A model silicon freewheeling diode, rated at 6500 V and used in a traction inverter, carries a steady forward current density J_F = 100 A/cm². At t = 0 the circuit begins to lower the current at a constant rate a = 100 A/(cm² µs). The carrier lifetime in the drift region is an assumed τ = 2 µs.

**Question.** How do the peak reverse current density J_RM and the time t_s at which the stored charge is exhausted respond to each of the following changes, made one at a time from this base case?

A. The ramp rate a is doubled.
B. The lifetime τ is halved.
C. The forward current density J_F is doubled.
D. The active area is halved, while the terminal current and its ramp rate stay the same.
E. The diode, initially free of stored charge, conducts J_F for 2 µs before the ramp begins.

Give the sign and, for A to D, the size or bounds on it first, then the values.

**The law**

Let Q be the excess hole charge per unit area in the drift region, and count J as positive in the forward direction. Four premises are used: the hole current equals J at the anode edge of the region and is zero at the cathode edge; τ is uniform and independent of carrier density; displacement current is left out; and the current follows J = J_F − at until Q reaches zero. Integrating the hole continuity equation over the region then gives

dQ/dt = J − Q/τ. (1)

In the steady forward state dQ/dt = 0, so Q(0) = J_F τ. With this initial value, the solution of (1) during the ramp is

Q(t) = J_F τ − aτt + aτ²[1 − exp(−t/τ)]. (2)

Setting Q(t_s) = 0 and dividing by aτ gives

t_s = J_F/a + τ[1 − exp(−t_s/τ)]. (3)

A further premise is that the reverse current has its largest magnitude at t_s, where the current turns. Then J_RM = −J(t_s) = at_s − J_F, and (3) gives

J_RM = aτ[1 − exp(−t_s/τ)]. (4)

Two dimensionless quantities simplify the comparison: x = t_s/τ and j = J_F/(aτ). Equation (3) becomes

j = x − 1 + exp(−x). (5)

The right side is zero at x = 0, has the positive derivative 1 − exp(−x) for x > 0, and grows without bound. Each positive j therefore has one positive root x. In terms of the principal branch W₀ of the Lambert function, defined by W exp(W) = z, this root is

x = 1 + j + W₀(−exp(−1 − j)). (6)

**Reasoning: the signs**

The current crosses zero at t = J_F/a. Equation (2) gives the charge left at that instant:

Q₀ = aτ²[1 − exp(−j)] = J_F τ [1 − exp(−j)]/j. (7)

The factor [1 − exp(−j)]/j is the mean of exp(−s) over 0 < s < j, so it falls as j rises. From the second form, Q₀ rises with a and with τ; from the first form, it rises with J_F.

After the crossing, let u = −J be the reverse current density. Since du/dt = a, equation (1) becomes

dQ/du = −(u + Q/τ)/a. (8)

This equation shows how the remaining charge declines as the reverse current grows.

A. A larger a raises Q₀ and, at given u and Q, makes the decline of Q with u less steep. Charge survives to a larger u, so J_RM rises. The time t_s falls, because j falls and x rises with j at fixed τ.

B. A shorter τ lowers Q₀ and strengthens the recombination term in (8). The charge vanishes at a smaller u, so J_RM falls. Since t_s = (J_F + J_RM)/a, t_s falls too.

C. A larger J_F raises Q₀ and leaves (8) unchanged. Both J_RM and t_s rise.

D. Halving the area doubles J_F and a together. Their ratio, and hence j, is unchanged. At fixed τ, t_s stays the same and J_RM doubles. The peak terminal current, which is J_RM times the area, does not change.

E. The short conduction interval leaves less charge at the start of the ramp. Two solutions of (1) with the same J differ by an amount proportional to exp(−t/τ), so the smaller charge stays smaller and is exhausted earlier. Both J_RM and t_s fall.

**Reasoning: bounds on the size**

Define the logarithmic sensitivity S = d ln J_RM/d ln J_F at fixed a and τ. Equation (4) reads J_RM = aτ[1 − exp(−x)], and (5) gives dx/dj = 1/[1 − exp(−x)]. Hence

S = [x − 1 + exp(−x)] exp(−x)/[1 − exp(−x)]². (9)

S is positive for x > 0. Subtracting it from one half gives

1/2 − S = (sinh x − x) exp(−x)/[1 − exp(−x)]². (10)

Because sinh x > x for x > 0, S lies between 0 and 1/2.

At fixed J_F, the peak depends on a and τ through their product. This product appears as the prefactor in (4) and as the denominator of j, so the sensitivity of J_RM to either a or τ is 1 − S. It lies between 1/2 and 1.

Integrating these sensitivities over a finite change gives three bounds:

- Doubling a multiplies J_RM by a factor between √2 and 2.
- Halving τ multiplies J_RM by a factor between 1/2 and 1/√2.
- Doubling J_F multiplies J_RM by a factor between 1 and √2.

The reverse charge passed between the zero crossing and t_s is the area of a triangle of height J_RM and duration J_RM/a:

Q_R = J_RM²/(2a). (11)

Its sensitivity to a is 2(1 − S) − 1 = 1 − 2S, which is positive but less than 1. Doubling the ramp rate thus increases Q_R by a factor between 1 and 2, although the reverse interval J_RM/a, whose sensitivity to a is −S, becomes shorter.

**Calculation: the base case**

The given conditions and the assumed lifetime yield j = 0.500. Equation (6) gives x = 1.20, and therefore

t_s = 2.40 µs,
J_RM = 140 A/cm²,
Q_R = 97.5 µC/cm².

The sensitivity to forward current is S = 0.309; the sensitivity to either a or τ is 0.691. For equal small fractional changes, the peak thus responds more strongly to ramp rate or lifetime than to forward current.

**Calculation: changes A to D**

For each case, j is recomputed from the changed parameters, x follows from (6), and J_RM follows from (4).

| Case | j | t_s (µs) | J_RM (A/cm²) | J_RM relative to base | Q_R (µC/cm²) |
|---|---|---|---|---|---|
| Base | 0.500 | 2.40 | 140 | 1 | 97.5 |
| A: 2a | 0.250 | 1.60 | 220 | 1.58 | 122 |
| B: τ/2 | 1 | 1.84 | 84.1 | 0.602 | 35.4 |
| C: 2J_F | 1 | 3.68 | 168 | 1.20 | 142 |
| D: half area | 0.500 | 2.40 | 279 | 2 | 195 |

The factors for A, B and C lie within their predicted intervals. In D the current density and charge per area double, while the terminal current and total charge remain those of the base case.

The ramp rate a is varied in the plot of J_RM, with J_F = 100 A/cm² and τ = 2 µs for the base curve and one of the two changed for each of the others. All three peaks rise with a. Doubling J_F hardly matters at slow ramps and raises the peak more at fast ones, whereas halving τ lowers the peak throughout, by the largest factor at slow ramps.

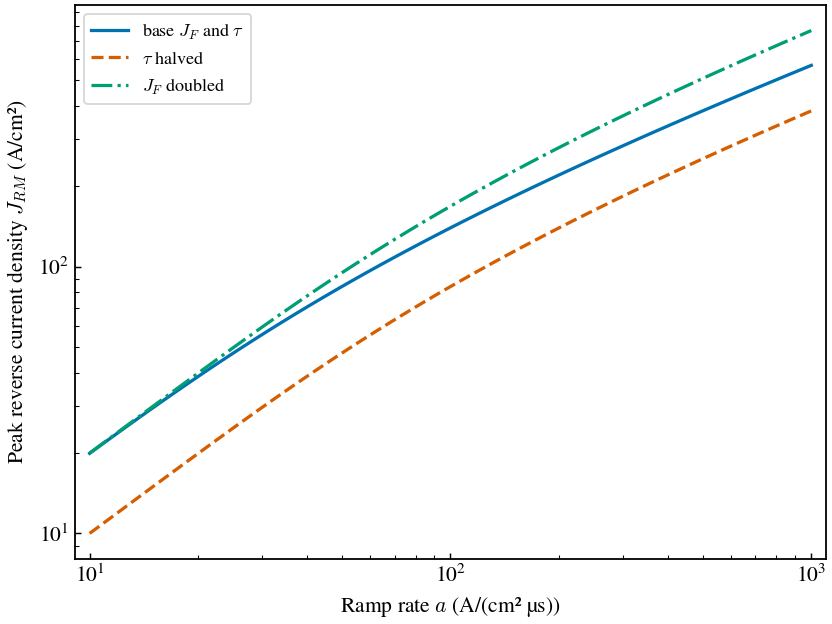

Case B also separates the peak from its timing. Halving a instead of τ would give the same product aτ and therefore the same J_RM, 84.1 A/cm². The value of x would also be the same, but τ would keep its original value. Exhaustion would then occur at 3.68 µs instead of 1.84 µs. Equal peaks therefore do not imply equal storage times.

**Calculation: change E**

Starting from Q = 0, equation (1) with constant J_F gives, after a conduction time t_on, the charge with which the ramp begins:

Q(0) = J_F τ(1 − η), where η = exp(−t_on/τ). (12)

Here η = 0.368 is the missing fraction of the steady charge. It subtracts ηJ_F τ exp(−t/τ) from (2). The exhaustion condition becomes

x = j + 1 − (1 + ηj) exp(−x), (13)

and the peak is J_RM = aτ(x − j).

For small η, differentiating (13) at fixed j gives a fractional change in J_RM of −ηS, with S taken from the base case. A fractional loss of initial charge thus has the same first-order effect on the peak as an equal fractional reduction of J_F from the steady state. The linear estimate for the peak relative to the base case is 1 − ηS = 0.886.

Solving (13) without linearisation gives

t_s = 2.22 µs,
J_RM = 122 A/cm²,

or 0.873 of the base peak. The sign agrees with the prediction, and the reduction is larger than the linear estimate. The fractional reduction of the peak is smaller than the missing fraction η of the initial charge.

**Answer**

Doubling the ramp rate raises the peak by a factor 1.58 and shortens the storage time. Halving the lifetime multiplies the peak by 0.602 and shortens the storage time. Doubling the forward current density raises the peak by a factor 1.20 and lengthens the storage time. Halving the area doubles the peak density without changing the terminal peak or its timing. The short conduction interval multiplies the peak by 0.873 and advances exhaustion. These values belong to the model with the assumed lifetime; the bounds for A, B and C hold for all positive J_F, a and τ under the stated premises.